# Office hours: how taper scales the gated width and area of a fin

**Lecturer.** Take a silicon-on-insulator (SOI) fin with a symmetric trapezoidal cross-section. The top has width $W$, the height is $H$, and each sidewall leans by an angle $a$ from the vertical, so that the fin widens downward. The corners are sharp. The gate covers the top and both sidewalls, while the base rests on buried oxide and is not counted as gated. We take $W>0$, $H>0$ and $0\le a<\pi/2$, with $a$ in radians in every expansion.

**Student.** Then derive the two quantities before we take limits.

**Lecturer.** At depth $y$ below the top, the width is $W+2y\tan a$. Integration gives the area:

$$A=\int_0^H (W+2y\tan a)\,dy = WH+H^2\tan a .$$

A sidewall descends by $H$ along a line at angle $a$ from the vertical, so its length is $H/\cos a$. The gated width is therefore

$$P=W+\frac{2H}{\cos a}.$$

## What dimensional analysis fixes

**Student.** There are three inputs. How many of them matter?

**Lecturer.** Two lengths and an angle leave two dimensionless groups, $\eta=H/W$ and $a$:

$$\frac{P}{W}=1+\frac{2\eta}{\cos a},\qquad \frac{A}{W^2}=\eta+\eta^2\tan a .$$

If both lengths are multiplied by $\lambda$ at fixed $a$, then $P$ grows by $\lambda$ and $A$ by $\lambda^2$. Relative to a vertical fin with $P_0=W+2H$ and $A_0=WH$, the increases are

$$\frac{A-A_0}{A_0}=\eta\tan a,\qquad \frac{P-P_0}{P_0}=\frac{2\eta}{1+2\eta}\left(\frac1{\cos a}-1\right).$$

Neither changes under $\lambda$. Shrinking the whole cross-section in proportion leaves the relative effect of taper as it was.

## Small angles, and small compared with what

**Student.** My fin is 100 nm tall with a taper of 3 degrees. That is 0.0524 rad. Why can't I drop the taper altogether?

**Lecturer.** Expand both quantities at fixed $W$ and $H$:

$$A=WH+H^2a+\frac{H^2a^3}{3}+\dots,\qquad P=W+2H+Ha^2+\frac{5Ha^4}{12}+\dots$$

The area changes at first order and the gated width at second order. But the relative area increase is $\eta a$ to leading order, so its smallness requires $a\ll W/H$, which for a tall fin is stricter than $a\ll1$.

**Student.** Doesn't a large $\eta$ amplify the gated-width correction as well?

**Lecturer.** The prefactor $2\eta/(1+2\eta)$ stays below 1. The relative increase in gated width is therefore bounded by $1/\cos a-1$ at any height, whereas $\eta\tan a$ has no bound as $\eta$ grows.

**Student.** Put numbers on it.

**Lecturer.** We need a top width, so let us assume $W$ = 10 nm. The model fin then has these values:

- Base width: 20.5 nm.
- Area: 1524 nm², against 1000 nm² for the vertical fin, an increase of 52.4 %.
- Gated width: 210.27 nm, against 210.00 nm, an increase of 0.131 %.
- Leading-order estimates of the two increases: 52.4 % for the area and 0.131 % for the gated width.

**Student.** So if the taper drifts around 3 degrees, the gated width has no first-order response?

**Lecturer.** It has one. The slope vanishes at $a=0$, but elsewhere

$$\frac{dP}{da}=\frac{2H\sin a}{\cos^2a},\qquad \frac{dA}{da}=\frac{H^2}{\cos^2 a}.$$

At your angle these slopes are 0.183 nm and 175 nm² per degree. Divided by $P$ and $A$, they are 0.0871 % and 11.5 % per degree.

## Large angles

**Student.** What happens at the other end, when the sidewalls are nearly flat?

**Lecturer.** Set $b=\pi/2-a$ and let $b\to0$ at fixed $W$ and $H$. Then $1/\cos a=1/\sin b$ and $\tan a=\cot b$, so

$$P=\frac{2H}{b}+W+\frac{Hb}{3}+\dots,\qquad A=\frac{H^2}{b}+WH-\frac{H^2b}{3}+\dots$$

Both diverge as $1/b$. Their ratio stays finite:

$$\frac AP=\frac H2+\frac{Wb}{4}+\dots$$

**Student.** At small angles the relative increase in area beats that in gated width. Does the order ever reverse?

**Lecturer.** Divide one relative increase by the other and use $(1-\cos a)/\sin a=\tan(a/2)$:

$$\frac{(P-P_0)/P_0}{(A-A_0)/A_0}=\frac{2\tan(a/2)}{1+2\eta}.$$

The two are equal when $\tan(a/2)=\eta+\tfrac12$. Since $\tan(a/2)<1$ in our range, a crossover exists if and only if $\eta<\tfrac12$. For $\eta=\tfrac14$ it lies at 73.7 degrees. Your fin has $\eta$ = 10, so its area has the larger relative increase at every angle between 0 and 90 degrees.

**Student.** Then give me an angular scale for each quantity separately.

**Lecturer.** Ask when each reaches twice its vertical value. The area doubles at $\tan a=W/H$, and the gated width at $1/\cos a=2+W/(2H)$. For your fin, these angles are 5.71 and 60.8 degrees. As $H/W\to\infty$ the first tends to zero and the second to 60 degrees.

## Short, tall, wide and narrow

**Student.** Now hold the angle and vary the lengths.

**Lecturer.** Each formula has two terms, so its crossover is where they are equal. For $a>0$ define

$$H_1=\frac{W\cos a}{2},\qquad H_2=\frac{W}{\tan a}.$$

At $H_1$ the two sidewalls together match the top in gated width. At $H_2$ the area added by taper matches the rectangular area. In these terms,

$$P=W\left(1+\frac H{H_1}\right),\qquad A=WH\left(1+\frac H{H_2}\right).$$

For $H\ll H_1$ the gated width is $W$ with relative correction $H/H_1$. For $H\gg H_1$ it is $2H/\cos a$ with relative correction $H_1/H$. For $H\ll H_2$ the area is $WH$ with relative correction $H/H_2$. For $H\gg H_2$ it is $H^2\tan a$ with relative correction $H_2/H$.

**Student.** And if I vary the top width instead?

**Lecturer.** The same conditions then locate crossovers in $W$ at fixed $H$. The terms in the area are equal at $W=H\tan a$, which is 5.24 nm for your height and angle. The terms in the gated width are equal at $W=2H/\cos a$, or 200 nm. A large $W$ gives the short-fin forms, and $W\to0$ gives a triangle with $A=H^2\tan a$ and $P=2H/\cos a$.

## One length that shows every regime

**Student.** Why should I care about the area and the gated width together?

**Lecturer.** Suppose the fin is uniformly doped with density $N$ of singly ionised dopants, fully depleted, and free of mobile charge. Suppose also that no electric flux leaves through the base or along the fin. Gauss's law then makes the magnitude of the mean normal displacement at the gated surface $qNA/P$, where $q$ is the elementary charge. The geometry enters through the length $\ell=A/P$:

$$\ell=H_1\,\frac{1+H/H_2}{1+H_1/H}.$$

**Student.** Read the limits off that.

**Lecturer.** For $H\ll H_1$,

$$\ell=H\left[1-\frac HW\left(\frac{2}{\cos a}-\tan a\right)+\dots\right].$$

For $H\gg H_2$,

$$\ell=\frac{H\sin a}{2}+\frac{W\cos a}{2}-\frac{W\sin a\cos a}{4}+\dots$$

Because $H_2/H_1=2/\sin a$, a small angle opens a window $H_1\ll H\ll H_2$ between them. There $\ell\approx H_1$, with relative corrections $+H/H_2$ and $-H_1/H$ to first order.

**Student.** For a vertical fin I get $\ell\to W/2$ as $H\to\infty$. Your tall-fin form grows without bound. Which is right?

**Lecturer.** Both, because the limits do not commute. Set $a=0$ first, and $H_2$ is infinite: the plateau at $W/2$ never ends. Fix any $a>0$ first, and $H_2$ is finite: for $H\gg H_2$ the leading term of $\ell$ is $(H\sin a)/2$, which grows in proportion to $H$.

The plot below shows $\ell$ against $H$ at fixed $W$ = 10 nm for a vertical fin and for tapers of 3 and 0.3 degrees, with $H_1$ and $H_2$ marked for the larger taper. The three curves nearly coincide for short fins. The vertical one then levels off at $W/2$, while each tapered one eventually climbs away from it, at a greater height for the smaller angle.

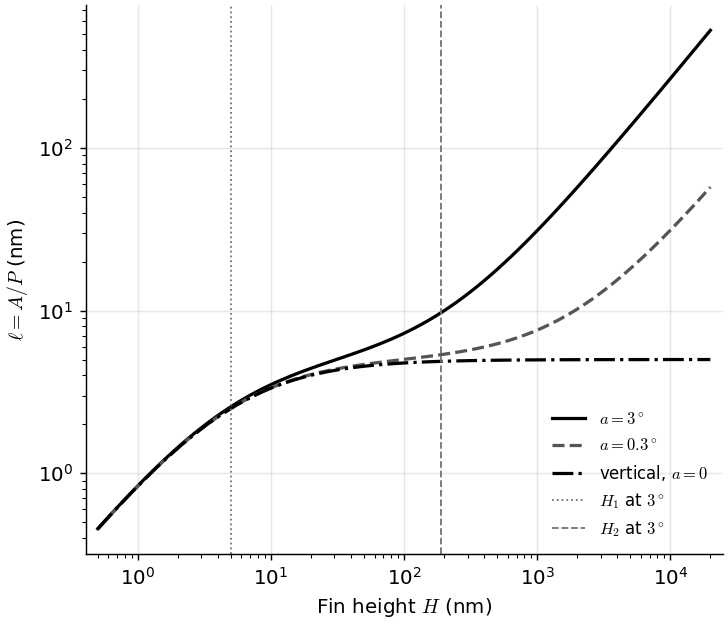

**Student.** How flat is the plateau at a finite angle?

**Lecturer.** Use the local exponent

$$m=\frac{d\ln\ell}{d\ln H}=\frac{H}{H+H_2}+\frac{H_1}{H+H_1}.$$

It tends to 1 at both extremes of height. Its derivative,

$$\frac{dm}{dH}=\frac{H_2}{(H+H_2)^2}-\frac{H_1}{(H+H_1)^2},$$

vanishes for positive $H$ at $H_m=\sqrt{H_1H_2}$ alone. The derivative is negative below this height and positive above it, so $m$ has its minimum there:

$$m_{\min}=\frac{2x}{1+x},\qquad x=\sqrt{\frac{H_1}{H_2}}=\sqrt{\frac{\sin a}{2}}.$$

At $H_m$ the two correction factors in $\ell$ cancel, and $\ell=H_1$ exactly.

**Student.** Where does my fin sit?

**Lecturer.** With the assumed top width, the values are:

- $H_1$ = 4.99 nm, $H_m$ = 30.9 nm and $H_2$ = 191 nm.
- Minimum exponent 0.278; exponent at your height 0.391.
- $\ell$ = 7.25 nm, against 4.76 nm for the vertical fin.

Your height lies between $H_m$ and $H_2$, on the side where the exponent is rising again. For an assumed doping of 10¹⁸ cm⁻³, the depletion charge per gated area is 7.25 × 10¹¹ elementary charges per cm², against 4.76 × 10¹¹ for the vertical fin.

## What is being held fixed

**Student.** One last objection. Suppose I fix the width at half height instead of the top width. Does the area still grow at first order?

**Lecturer.** No. Call that width $W_m$. The top width becomes $W_m-H\tan a$, which must remain positive. Substitution gives

$$A=W_mH,\qquad P=W_m-H\tan a+\frac{2H}{\cos a}=W_m+2H-Ha+Ha^2+\dots$$

Now the area does not change at all, and the gated width falls at first order. The contrast between first-order area and second-order gated width belongs to the comparison at fixed top width and height.